# Linear accumulation of threading dislocations in pile-ups

## The result and its conventions

A SiGe buffer with rising germanium content grows on an offcut Si(001) substrate. In the model used here, misfit dislocations relieve the lattice mismatch. Each misfit segment is joined to the growing surface by a threading arm. When the arm glides a distance $\ell$, the misfit segment behind it grows by the same length $\ell$. An arm that meets an obstacle of the cross-hatch stops and joins a pile-up, and a new mobile arm has to carry on the relaxation.

The areal density $\rho_p$ of trapped arms then obeys

$$\frac{d\rho_p}{dh}=\frac{2g}{b_{\rm eff}\Lambda},\qquad \rho_p=\frac{2F}{b_{\rm eff}\Lambda}.$$

The second form holds after a total relieved misfit $F$, starting from $\rho_p=0$. At fixed $\Lambda$, the glide velocity does not enter.

| Symbol | Meaning |
|---|---|
| $h$ | thickness grown since relaxation began |
| $g$ | misfit relieved per unit thickness, along each in-plane axis |
| $\varepsilon(h)$ | misfit relieved up to thickness $h$, with $d\varepsilon/dh=g$ |
| $F$ | final value of $\varepsilon$ |
| $b_{\rm eff}$ | in-plane Burgers component perpendicular to the misfit line |
| $\Lambda$ | mean glide path of an arm from its start to its blocking |
| $M$ | areal density of mobile arms |
| $v$, $u$ | glide speed and growth rate |

All strains are positive magnitudes, taken at the growing surface above the misfit segments. The quantity $F$ is the relieved misfit along one axis. It is neither the sum over both axes nor the part of the misfit still held elastically.

Both derivations share these premises:

1. The misfit lines form two orthogonal families. Family $x$ runs along $y$ and relieves strain along $x$; family $y$ does the reverse. Both have the same $b_{\rm eff}$.
2. The relieved misfit is the same along both axes.
3. Misfit segments are created by glide of threading arms.
4. A trapped arm stays trapped and is not annihilated.
5. Both families have the same $\Lambda$, which stays constant during growth. The offcut enters through $\Lambda$: reduced cross-hatch blocking means a longer mean path.

## Route 1: a kinetic balance

This route follows the arms in time. It finds how much glide the relaxation demands, and then how many arms that glide costs.

**Step 1: strain produced by glide.** Take a rectangle of sides $L_x$ and $L_y$. If one arm of family $x$ glides across the full side $L_y$, the film above the new line shifts by $b_{\rm eff}$ along $x$. Spread over the length $L_x$, this is a strain $b_{\rm eff}/L_x$. If the arm glides a distance $\ell$, the shift exists over the fraction $\ell/L_y$ of the width. The average strain is therefore

$$\Delta\varepsilon=\frac{b_{\rm eff}\,\ell}{L_xL_y}.$$

Let all mobile arms have speed $v$. Equal relief along both axes then requires equal numbers in the two families, so family $x$ has density $M/2$. In a time $dt$ each arm glides $v\,dt$. Summing over the $ML_xL_y/2$ arms gives

$$\frac{d\varepsilon}{dt}=\frac{b_{\rm eff}Mv}{2}.$$

This is Orowan's law for two families. The factor $1/2$ appears because an arm of one family relieves strain along one axis.

**Step 2: glide demanded by growth.** The thickness rises at the rate $dh/dt=u$. Relaxation at the rate $g$ per unit thickness means $d\varepsilon/dt=gu$. Equating the two rates gives

$$Mv=\frac{2gu}{b_{\rm eff}}.$$

The product $Mv$ is the misfit length produced per unit area and time. Growth fixes this product. A lower speed must be balanced by a higher mobile density.

**Step 3: loss of arms by blocking.** Let the probability of being blocked in a short path $dr$ be $dr/\Lambda$, whatever path the arm has already covered. The probability of surviving a path $r$ is then $e^{-r/\Lambda}$, and the mean path to blocking is

$$\int_0^\infty r\,\frac{e^{-r/\Lambda}}{\Lambda}\,dr=\Lambda .$$

The parameter in the blocking probability is thus the mean path. Each mobile arm is blocked at the rate $v/\Lambda$ per unit time, so

$$\frac{d\rho_p}{dt}=\frac{Mv}{\Lambda}.$$

**Step 4: elimination of time.** Divide by $u$ and insert the product from step 2:

$$\frac{d\rho_p}{dh}=\frac{1}{u}\,\frac{Mv}{\Lambda}
=\frac{1}{u\Lambda}\,\frac{2gu}{b_{\rm eff}}
=\frac{2g}{b_{\rm eff}\Lambda}.$$

Both $v$ and $u$ have cancelled. With $\rho_p(0)=0$, integration gives

$$\rho_p(h)=\frac{2}{b_{\rm eff}\Lambda}\int_0^h g(h')\,dh'=\frac{2\varepsilon(h)}{b_{\rm eff}\Lambda}.$$

At the end of the buffer $\varepsilon=F$, which is the stated result. The density is linear in relieved misfit for any grading profile. It is linear in thickness when $g$ is constant.

**Step 5: the supply of new arms.** Let sources deliver $S$ mobile arms per unit area and time. The balance of mobile arms is

$$\frac{dM}{dt}=S-\frac{Mv}{\Lambda}.$$

For constant $g$, $u$ and $v$, the density $M$ is constant, and

$$S=\frac{2gu}{b_{\rm eff}\Lambda}.$$

One new arm is needed for each arm trapped. Replenishment keeps the relaxation going, and through it the trapped density keeps rising.

## Route 2: Burgers closure and a renewal count

This route uses no rates. It measures the misfit line present in the finished buffer, and then counts how many blockings occurred while that line was drawn.

**Step 1: total line length.** Take the same rectangle, of area $A=L_xL_y$. Draw a probe line of length $L_x$ along $x$. The relieved mismatch along it is $FL_x$. Closure of the Burgers circuit requires this mismatch to equal the sum of the Burgers components of the misfit lines crossed:

$$FL_x=\bar N_x\,b_{\rm eff}.$$

Here $\bar N_x$ is the number of crossings averaged over all probe positions along $y$. A misfit segment of length $\ell$ is crossed by the fraction $\ell/L_y$ of the probes. Hence $\bar N_x$ equals the total length of family $x$ divided by $L_y$, and that total length is

$$\bar N_xL_y=\frac{FL_xL_y}{b_{\rm eff}}=\frac{FA}{b_{\rm eff}}.$$

Family $y$ contributes the same length. The total is

$$\mathcal L=\frac{2FA}{b_{\rm eff}}.$$

**Step 2: chains of glide paths.** Start a chain with each initial mobile arm. When the arm is blocked, let its replacement continue the chain. Chain $c$ then draws a length $s_c$ made of successive glide paths, the last of which may be unfinished. Since all misfit line was drawn by gliding arms,

$$\sum_c s_c=\mathcal L.$$

The number of trapped arms is the number of completed paths in all chains.

**Step 3: the mean count in one chain.** Let the path lengths be independent, with probability density $p(r)$ and mean $\Lambda$. Let $m(s)$ be the mean number of blockings in a chain of length $s$. If the first path ends at $r<s$, it contributes one blocking, and the count restarts with the length $s-r$ left. Averaging over $r$ gives the renewal equation

$$m(s)=\int_0^s p(r)\,dr+\int_0^s m(s-r)\,p(r)\,dr.$$

Denote Laplace transforms by a tilde and the transform variable by $q$. The first integral transforms to $\tilde p/q$ and the convolution to $\tilde m\,\tilde p$. Therefore

$$\tilde m(q)=\frac{\tilde p(q)}{q\,[1-\tilde p(q)]}.$$

For randomly placed obstacles take $p(r)=e^{-r/\Lambda}/\Lambda$. Its transform is $\tilde p=1/(1+q\Lambda)$, so $1-\tilde p=q\Lambda/(1+q\Lambda)$ and

$$\tilde m(q)=\frac{1}{\Lambda q^2}\quad\Longrightarrow\quad m(s)=\frac{s}{\Lambda}.$$

This holds for every chain length, including chains that end in an unfinished path.

**Step 4: sum over chains.** Because $m$ is proportional to $s$, the division of the line among the chains drops out:

$$\rho_p=\frac1A\sum_c\frac{s_c}{\Lambda}=\frac{\mathcal L}{A\Lambda}=\frac{2F}{b_{\rm eff}\Lambda}.$$

Applying the same count to a buffer stopped at thickness $h$ replaces $F$ by $\varepsilon(h)$. Differentiating with $d\varepsilon/dh=g$ returns

$$\frac{d\rho_p}{dh}=\frac{2g}{b_{\rm eff}\Lambda}.$$

No clock was used, so neither glide speed nor growth rate could appear.

**Step 5: other path distributions.** For independent, identically distributed positive paths with finite mean $\Lambda$, the elementary renewal theorem gives $m(s)/s\to1/\Lambda$ as $s\to\infty$. The same density thus follows in the limit of long chains. A more regular set of paths shows the correction at finite length. Take

$$p(r)=\frac{4r}{\Lambda^2}e^{-2r/\Lambda},$$

which also has mean $\Lambda$. Its transform is $(1+q\Lambda/2)^{-2}$, and the renewal equation gives

$$m(s)=\frac{s}{\Lambda}-\frac14+\frac14e^{-4s/\Lambda}.$$

The slope tends to $1/\Lambda$, while the count lags by up to one quarter of a blocking per chain.

## What each route assumes

| Point | Route 1 | Route 2 |
|---|---|---|
| Source of the factor 2 | half of the mobile arms serve each axis | two families of line, each of length $FA/b_{\rm eff}$ |
| Link to strain | slip produced by moving arms | Burgers closure of the finished buffer |
| Blocking | constant probability per unit path | independent paths of mean $\Lambda$; exponential for the result at any chain length, otherwise long chains |
| Speed | common to all mobile arms; may vary in time | not used |
| Replenishment | sources sustain the required $Mv$ | each blocked arm is succeeded by one new arm |

Both routes rest on the five shared premises. Independence of velocity is a statement at fixed $\Lambda$. If a process change alters $v$ and $\Lambda$ together, the trapped density changes through $\Lambda$.

## A worked model

Let a buffer relieve 1 % misfit along each axis over 2500 nm of growth at 1 nm/s. The misfit gradient is $g=F/h=$ 40 cm$^{-1}$. Four parameters are assumed:

- $b_{\rm eff}$ = 0.2 nm
- $\Lambda$ = 0.5 cm for a reference buffer with strong blocking
- $\Lambda$ = 2 cm for the offcut buffer with reduced blocking
- $v$ = 0.005 cm/s

The densities below are therefore those of the model.

The misfit length per unit area is $2F/b_{\rm eff}=$ 1.00 × 10⁶ cm$^{-1}$. Dividing by $\Lambda$ gives $\rho_p$. The mobile density follows from $M=2gu/(b_{\rm eff}v)$.

| Model case | $\rho_p$ (cm$^{-2}$) | $M$ (cm$^{-2}$) |
|---|---|---|
| reference path, speed $v$ | 2.00 × 10⁶ | 80000 |
| offcut path, speed $v$ | 5.00 × 10⁵ | 80000 |
| offcut path, speed $2v$ | 5.00 × 10⁵ | 40000 |

The longer path lowers the trapped density by the factor 4, the ratio of the two values of $\Lambda$. Doubling the speed halves the mobile density and leaves the trapped density unchanged. The total threading density $\rho_p+M$ thus still depends on speed, through $M$.

The chain picture can be evaluated for the offcut case at speed $v$. Each chain has the length $s=2F/(b_{\rm eff}M)=$ 12.5 cm, which equals $v$ times the growth time. With the more regular path distribution of Route 2, step 5, the trapped density is 4.80 × 10⁵ cm$^{-2}$. This is lower than the exponential result by 4.0 %.

## When the offcut helps one family more than the other

Drop the premise of equal paths and let the families have means $\Lambda_x$ and $\Lambda_y$. Each family must still supply the line length $F/b_{\rm eff}$ per unit area. Counting blockings separately gives

$$\rho_p=\frac{F}{b_{\rm eff}}\left(\frac1{\Lambda_x}+\frac1{\Lambda_y}\right).$$

For $\Lambda_x=\Lambda_y=\Lambda$ this returns the original result. Now suppose that the offcut lengthens the path of family $x$ from $\Lambda_0$ to $\kappa\Lambda_0$, and leaves family $y$ at $\Lambda_0$. Relative to two families at $\Lambda_0$, the trapped density is multiplied by

$$\frac12\left(1+\frac1\kappa\right).$$

Since $1/\kappa>0$, this factor stays above one half. To lower the density further, the blocking of family $y$ must also be reduced.

Lengthening the path of family $x$ alone brings the trapped density down towards half its reference value, whereas lengthening both paths takes it below that level. The curves show $\rho_p$ against the lengthened path $\kappa\Lambda_0$, with the relieved misfit held at 1 % along each axis, $b_{\rm eff}$ at 0.2 nm and the reference path $\Lambda_0$ at 0.5 cm.

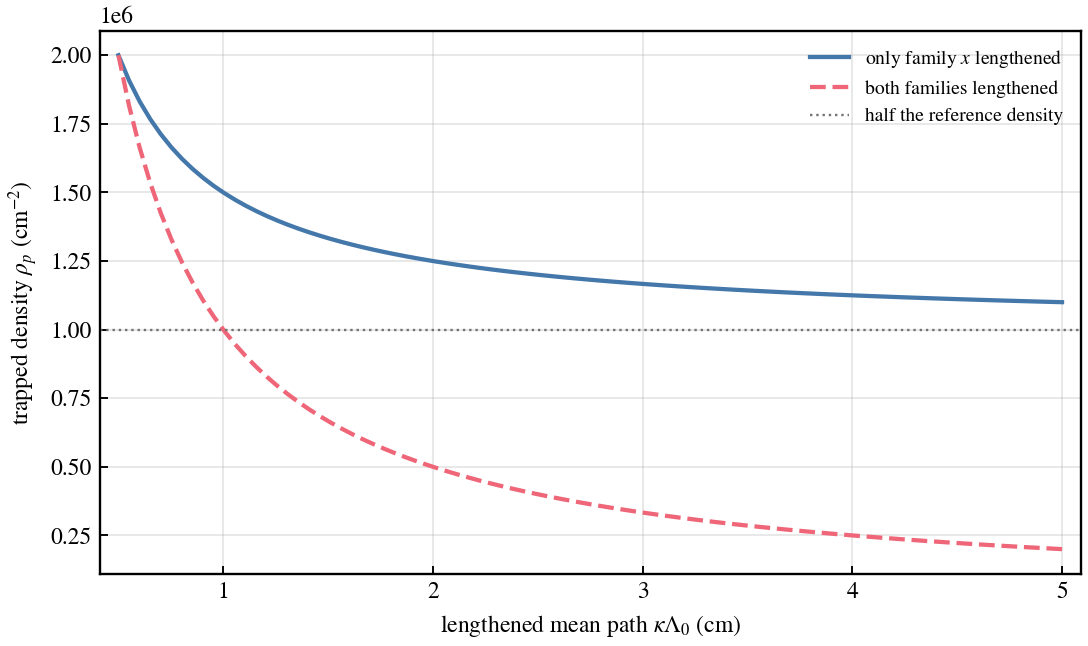

In the worked model, giving family $x$ the offcut path and family $y$ the reference path yields 1.25 × 10⁶ cm$^{-2}$.

## Practice problems

**Problem 1.** What mean path keeps the trapped density of the worked model at 2 × 10⁵ cm$^{-2}$?

*Solution.* Solving the result for the path gives $\Lambda=2F/(b_{\rm eff}\rho_p)=$ 5 cm.

**Problem 2.** The blocking probability per unit path grows with relieved misfit as $1/\Lambda(\varepsilon)=(1+\varepsilon/F)/\Lambda_i$, so it doubles by the end of the buffer. Find the final trapped density.

*Solution.* With $d\varepsilon=g\,dh$, the local law reads $d\rho_p/d\varepsilon=2/[b_{\rm eff}\Lambda(\varepsilon)]$. Hence

$$\rho_p=\frac{2}{b_{\rm eff}\Lambda_i}\int_0^F\left(1+\frac{\varepsilon}{F}\right)d\varepsilon=\frac{3F}{b_{\rm eff}\Lambda_i}.$$

This is $3/2$ of the density for a constant path $\Lambda_i$. The accumulation is no longer linear, because its slope rises with $\varepsilon$.

**Problem 3.** The growth rate is doubled at fixed $g$, $v$ and $\Lambda$. What happens to $M$, to the supply rate $S$ and to the final $\rho_p$?

*Solution.* Both $M=2gu/(b_{\rm eff}v)$ and $S=2gu/(b_{\rm eff}\Lambda)$ double. The growth time is halved, so the number of arms trapped during the buffer is unchanged. In the worked model $M$ rises to 1.60 × 10⁵ cm$^{-2}$, while $\rho_p$ for the offcut path remains 5.00 × 10⁵ cm$^{-2}$.